**Gallium under thick oxide: which way does the partition move?**

Silicon uniformly doped with gallium to $C_b$ = 10¹⁷ cm⁻³ lies under 2000 nm of initially gallium-free oxide. It is held in nitrogen at 1000 °C for 300 s, and the oxide does not grow. The model assumes constant diffusivities $D$ = 4 × 10⁻¹⁵ cm²/s in silicon and $D_o$ = 3.6 × 10⁻¹² cm²/s in oxide. It also assumes a segregation coefficient $m$ = 20, defined as the equilibrium concentration in silicon divided by that in oxide at the interface.

**Question.** How do the silicon surface concentration $C_s$ and the dose $Q$ passed into the oxide respond if, one at a time, (a) $m$ doubles, (b) $D_o$ falls to a quarter, (c) $D$ rises fourfold, (d) the time doubles?

**The result to use**

Treat both layers as semi-infinite, with local equilibrium at the interface. Let $x$ run into the silicon and $y$ into the oxide, both from the interface. The diffusion equations and initial conditions are met by

$$C=C_s+(C_b-C_s)\,\mathrm{erf}\frac{x}{2\sqrt{Dt}},\qquad C_o=\frac{C_s}{m}\,\mathrm{erfc}\frac{y}{2\sqrt{D_ot}}.$$

Flux leaving the silicon equals flux entering the oxide:

$$(C_b-C_s)\sqrt{\frac{D}{\pi t}}=\frac{C_s}{m}\sqrt{\frac{D_o}{\pi t}}.$$

Time cancels, so $C_s$ is constant for all $t>0$:

$$\frac{C_s}{C_b}=\frac{1}{1+r},\qquad r=\frac1m\sqrt{\frac{D_o}{D}}.$$

Integrating either flux over time gives the dose per unit area:

$$Q=2(C_b-C_s)\sqrt{\frac{Dt}{\pi}}=\frac{2C_s}{m}\sqrt{\frac{D_ot}{\pi}}.$$

Among the cases here, $D_ot$ is largest when the time doubles. The semi-infinite oxide profile at the outer surface is then 0.00234 of its interface value. This is below one hundredth, the criterion adopted here for a thick oxide.

**Prediction by reasoning**

Changes (a), (b) and (c) each halve $r$, so each multiplies $C_s$ by the same factor

$$g=\frac{1+r}{1+r/2},\qquad 1<g<2,$$

where $r$ is the original value.

- **(a) and (b):** At a given $C_s$ the oxide draws half the flux, so $C_s$ rises. The silicon-side form of $Q$ then shows a smaller dose. The oxide-side form gives its factor, $g/2$, which lies between one half and 1.
- **(c):** Silicon resupplies the interface faster, so $C_s$ rises. The oxide parameters are unchanged, so the dose rises in proportion to $C_s$, by the factor $g$. A higher surface concentration here accompanies a larger loss.
- **(d):** $C_s$ stays put, and the dose grows by $\sqrt2$.

**Calculation**

| Case | $r$ | $C_s/C_b$ | $Q$ (cm⁻²) | $Q$ relative to start |
|---|---|---|---|---|
| Start | 1.50 | 0.400 | 7.42 × 10¹⁰ | 1 |
| (a) $m$ doubled | 0.750 | 0.571 | 5.30 × 10¹⁰ | 0.714 |
| (b) $D_o$ quartered | 0.750 | 0.571 | 5.30 × 10¹⁰ | 0.714 |
| (c) $D$ fourfold | 0.750 | 0.571 | 1.06 × 10¹¹ | 1.43 |
| (d) time doubled | 1.50 | 0.400 | 1.05 × 10¹¹ | 1.41 |

The calculated factor is $g$ = 1.43, and every sign agrees with the reasoning. Cases (a) to (c) share one surface concentration, yet the dose falls in (a) and (b) and rises in (c). The surface concentration alone therefore does not fix the dose: the silicon-side form of $Q$ also needs $D$ and $t$.

How can the same surface concentration go with different doses? The silicon profiles are plotted at 300 s, or 600 s in (d), with every parameter that a case does not change kept at its starting value; the area between a curve and $C/C_b=1$ is proportional to the dose. The curves for (a), (b) and (c) start from one surface value, but the depletion in (c) reaches deeper and encloses a larger area, as it does in (d) compared with the start.

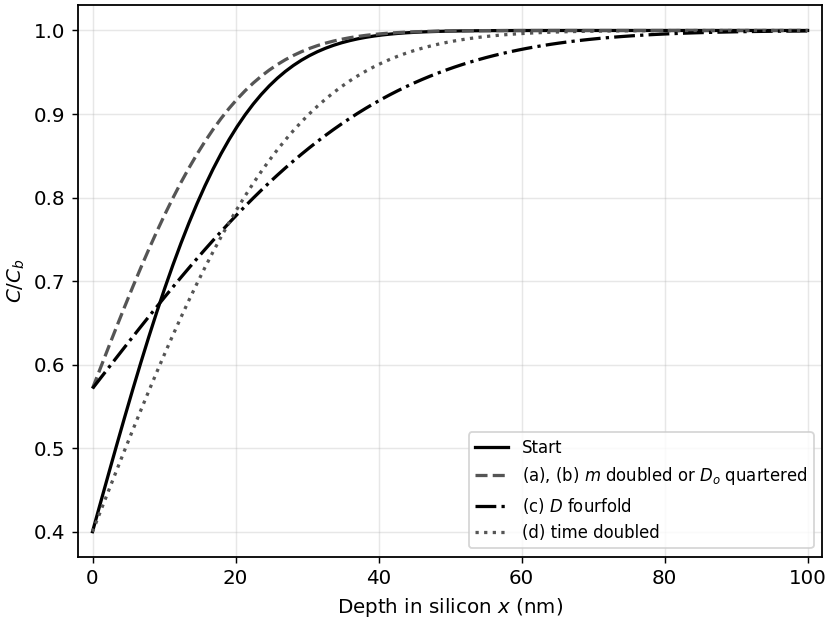

